BOUNDS ON OXIDE THICKNESS AFTER AN ARBITRARY TEMPERATURE CYCLE

1. Statement

An oxide of thickness x₀ ≥ 0 grows from time 0 to time t_f by the linear-parabolic rate law

(1)  (2x + A) dx/dt = B,

in which the temperature cycle makes A and B functions of time. Let

(2)  0 < Amin ≤ A(t) ≤ Amax,  B(t) ≥ 0,  G = ∫ B(t) dt from 0 to t_f.

For a constant a > 0 let R(a) be the nonnegative root x of

(3)  x² + a x = x₀² + a x₀ + G,

which is

(4)  R(a) = −a/2 + √[(x₀ + a/2)² + G].

Then the final thickness obeys

(5)  R(Amax) ≤ x(t_f) ≤ R(Amin).

The larger A gives the lower bound and the smaller A gives the upper bound. The cycle enters through three numbers: Amin, Amax and G. A cycle and its time reversal share these numbers, so they share the bounds.

Three further results are proved below.

(a) No tighter bounds follow from x₀, G, Amin and Amax alone.
(b) For G > 0 and Amin < Amax, the distance between the bounds is less than (Amax − Amin)/2, and it shrinks as x₀ grows at fixed G.
(c) Applying (5) to successive parts of the cycle never loosens the bounds. If A(t) is continuous, they close on x(t_f) as the parts are refined.

2. Premises and the rate law

The oxide is a planar layer of uniform temperature. Oxidant crosses it by diffusion and reacts at its lower interface. The starting oxide and the new oxide have the same transport properties. At each instant the oxidant flux F per unit area is the same at the outer surface, through the layer and at the reacting interface (the quasi-steady premise).

Let C* be the oxidant concentration in oxide at equilibrium with the gas, C_o the concentration just inside the outer surface, and C_i that at the reacting interface. With a surface transfer coefficient h, a diffusivity D and a first-order reaction coefficient k, all positive, the three equal fluxes are

F = h (C* − C_o),  F = D (C_o − C_i)/x,  F = k C_i.

Solving each for its concentration difference gives C* − C_o = F/h, C_o − C_i = F x/D and C_i = F/k. Their sum is

C* = F (1/h + x/D + 1/k).

Let N be the constant number of oxidant molecules taken up per unit volume of oxide formed. Then dx/dt = F/N, so

dx/dt = (C*/N) / (1/h + 1/k + x/D).

Multiplying numerator and denominator by 2D gives (1) with

A = 2D (1/h + 1/k),  B = 2D C*/N.

The coefficients h, k, D and C* take their values at the current temperature and gas composition. Thus A > 0, and B ≥ 0 because C* ≥ 0. No step used a constant temperature, so (1) holds throughout the cycle under these premises.

Take A(t) and B(t) to be piecewise continuous and bounded, with A(t) ≥ Amin > 0. For x ≥ 0 the rate B/(2x + A) is at most B/Amin, and its derivative with respect to x has magnitude at most 2B/Amin². Equation (1) therefore has one continuous solution starting from x₀, and this solution exists up to t_f.

3. Proof of the bounds

Step 1: sign of the rate. Since B ≥ 0 and 2x + A > 0, equation (1) gives dx/dt ≥ 0. The thickness never decreases.

Step 2: replacing A by its limits. Multiplying Amin ≤ A(t) ≤ Amax by the nonnegative rate dx/dt preserves both inequalities. Adding 2x dx/dt to each member and using (1) for the middle one gives

(6)  (2x + Amin) dx/dt ≤ B(t) ≤ (2x + Amax) dx/dt.

Step 3: integration. For constant a,

(2x + a) dx/dt = d(x² + a x)/dt.

Integrating (6) from 0 to t_f, and writing x_f = x(t_f), gives

(7)  x_f² + Amin x_f − x₀² − Amin x₀ ≤ G,
(8)  G ≤ x_f² + Amax x_f − x₀² − Amax x₀.

Step 4: from inequalities to roots. For a > 0 the function x² + a x increases strictly on x ≥ 0, because its derivative 2x + a is positive. By (7), its value at x_f for a = Amin is at most its value at R(Amin). Hence x_f ≤ R(Amin). By (8), its value at x_f for a = Amax is at least its value at R(Amax). Hence x_f ≥ R(Amax). This proves (5).

Step 5: the explicit root. Adding a²/4 to both sides of (3) completes the squares:

(x + a/2)² = (x₀ + a/2)² + G.

For x ≥ 0 the quantity x + a/2 is positive, so the positive square root applies, and (4) follows. Since G ≥ 0, (4) also gives R(a) ≥ x₀.

The same proof holds with any intermediate time t in place of t_f, provided that G is replaced by the integral of B from 0 to t.

4. Why the bounds cannot be tightened without more data

Suppose that A(t) = Amin throughout. This choice satisfies (2), and the left inequality in (6) becomes an equality. Integration then gives x_f = R(Amin). The choice A(t) = Amax likewise gives x_f = R(Amax). Each bound is thus reached by a rate law that agrees with the data x₀, G, Amin and Amax, which proves result (a). A tighter bound has to use more information about A(t), as in section 6.

5. Distance between the bounds

Write m = x₀ + a/2. Differentiating (4) at fixed x₀ and G gives

(9)  −∂R/∂a = ½ [1 − m/√(m² + G)].

For G > 0 the right side lies between 0 and ½. Integrating over a from Amin to Amax gives the distance between the bounds,

(10)  R(Amin) − R(Amax) = ½ ∫ [1 − m/√(m² + G)] da,

which is positive and less than (Amax − Amin)/2 when Amin < Amax.

The dependence on the starting oxide follows from

d[m/√(m² + G)]/dm = G/(m² + G)^(3/2) > 0.

At each a, a larger x₀ means a larger m and so a smaller integrand in (10). The distance between the bounds therefore decreases with x₀ at fixed G. This completes result (b). In a regrowth step, the oxide already present narrows the range left open by the variation of A.

The integrand also increases with G and tends to 1 at each a as G → ∞. The distance then tends to (Amax − Amin)/2, so this limit on the distance cannot be lowered for all G at once.

6. Dividing the cycle

Cut the interval from 0 to t_f into n parts. In part i let a₋ and a₊ be constants with a₋ ≤ A(t) ≤ a₊, chosen as the greatest lower and least upper bounds of A there, and let G_i be the integral of B over the part. Starting from u₀ = l₀ = x₀, compute

(11)  u_i = −a₋/2 + √[(u_(i−1) + a₋/2)² + G_i],
(12)  l_i = −a₊/2 + √[(l_(i−1) + a₊/2)² + G_i].

These are upper and lower bounds at the end of part i. To prove it, differentiate (4) with respect to the starting thickness:

∂R/∂x₀ = (x₀ + a/2)/√[(x₀ + a/2)² + G] > 0.

The root therefore increases with the starting thickness. If the true thickness at the start of part i lies between l_(i−1) and u_(i−1), result (5) applied to that part puts the thickness at its end between l_i and u_i. The condition holds at the start of part 1, so induction carries it to i = n.

The divided bounds are at least as tight as the single pair. The sequence u_i gives the values at the cuts of the solution u(t) of (1) with A(t) replaced by the step function a₋(t). Since a₋(t) ≥ Amin, result (5) applied to this solution gives u_n ≤ R(Amin). The corresponding solution l(t) uses a₊(t) ≤ Amax, so l_n ≥ R(Amax).

To limit the remaining distance, let δ be the largest value of a₊ − a₋ among the parts. Subtracting the two rate laws gives

d(u − l)/dt = B/(2u + a₋) − B/(2l + a₊)
= B [(a₊ − a₋) − 2(u − l)] / [(2u + a₋)(2l + a₊)].

Since u ≥ l, dropping the term −2(u − l) cannot lower the right side. With B/(2u + a₋) = du/dt, a₊ − a₋ ≤ δ, l ≥ x₀ and a₊ ≥ Amin, this becomes

d(u − l)/dt ≤ δ (du/dt)/(2x₀ + Amin).

Integration from u(0) = l(0) = x₀ yields

(13)  u_n − l_n ≤ δ (u_n − x₀)/(2x₀ + Amin).

The growth u_n − x₀ is at most R(Amin) − x₀, whatever the division. A continuous A(t) on a closed time interval is uniformly continuous, so δ → 0 as the longest part shrinks to zero. The distance u_n − l_n then also tends to zero, which proves result (c).

7. Numerical illustration: regrowth during a ramp

A model silicon wafer carries an oxide of x₀ = 50 nm. Its temperature rises linearly in time from 900 to 1000 °C in t_r = 1200 s, in a gas of fixed composition. Adding 273.15 K to the Celsius values gives the absolute end temperatures T₀ = 1173.15 K and T₁ = 1273.15 K.

The rate coefficients are assumed to follow

B(T) = B₁ exp[−(E_B/k_B)(1/T − 1/T₁)],
A(T) = A₁ exp[(E_A/k_B)(1/T − 1/T₁)],

where k_B is the Boltzmann constant. The assumed parameters are B₁ = 3 nm²/s, A₁ = 160 nm, E_B = 1.2 eV and E_A = 0.8 eV. The resulting thicknesses belong to this model.

Limits of A. Because E_A > 0, A falls as T rises. Its largest value is taken at T₀ and its smallest at T₁:

Amax = A(T₀) = 298 nm,  Amin = A₁ = 160 nm.

Integral of B. The linear ramp gives dt = t_r dT/(T₁ − T₀). Put Θ = E_B/k_B and define

E₁(z) = ∫ (e^(−y)/y) dy from z to ∞,
P(T) = T e^(−Θ/T) − Θ E₁(Θ/T).

The derivative of T e^(−Θ/T) is (1 + Θ/T) e^(−Θ/T), and that of E₁(Θ/T) is e^(−Θ/T)/T. Hence dP/dT = e^(−Θ/T), and

G = B₁ t_r e^(Θ/T₁) [P(T₁) − P(T₀)]/(T₁ − T₀) = 2371 nm².

Bounds from the whole ramp. Equation (4) gives

lower bound: R(Amax) = 55.87 nm,
upper bound: R(Amin) = 58.82 nm.

The regrown thickness x_f − x₀ thus lies between 5.87 and 8.82 nm. The distance between the bounds is 2.95 nm, below the limit (Amax − Amin)/2 = 68.9 nm from section 5.

Bounds from four parts. Divide the ramp into four parts of equal duration. In each part A falls steadily, so a₊ is its value at the start and a₋ its value at the end. Four applications of (11) and (12), with G_i integrated over each part, give

lower bound: l₄ = 57.18 nm,
upper bound: u₄ = 57.92 nm.

Their distance is 0.74 nm. The largest change of A within one part is δ = 45.3 nm, for which (13) allows a distance of at most 1.38 nm.

Dividing the ramp into four parts is illustrated by plotting the bounds u_i and l_i at the end of each part as points, for x₀ = 50 nm and the ramp from 900 to 1000 °C in 1200 s. The curves are the bounds from (4) with Amin and Amax of the whole ramp and B integrated up to each time. The first lower point lies on the lower curve, because both use Amax up to there, while all the other points lie between the curves.

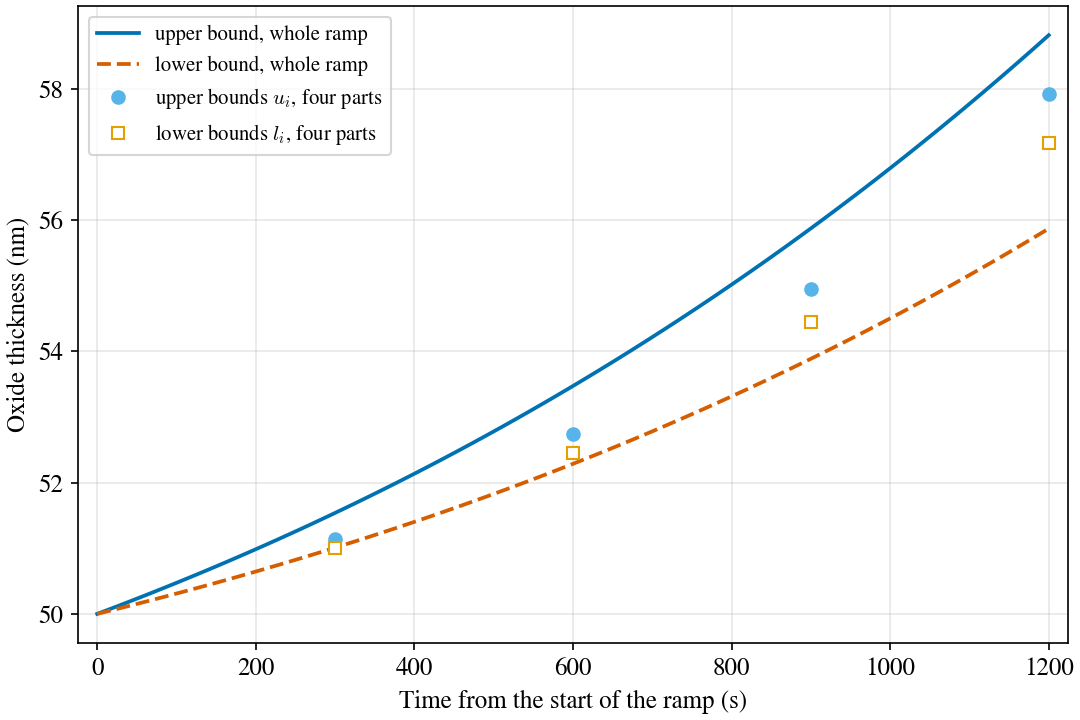

The midpoint of the last two bounds is 57.55 nm. Since the model's final thickness lies between them, it differs from this midpoint by at most half their distance, 0.37 nm.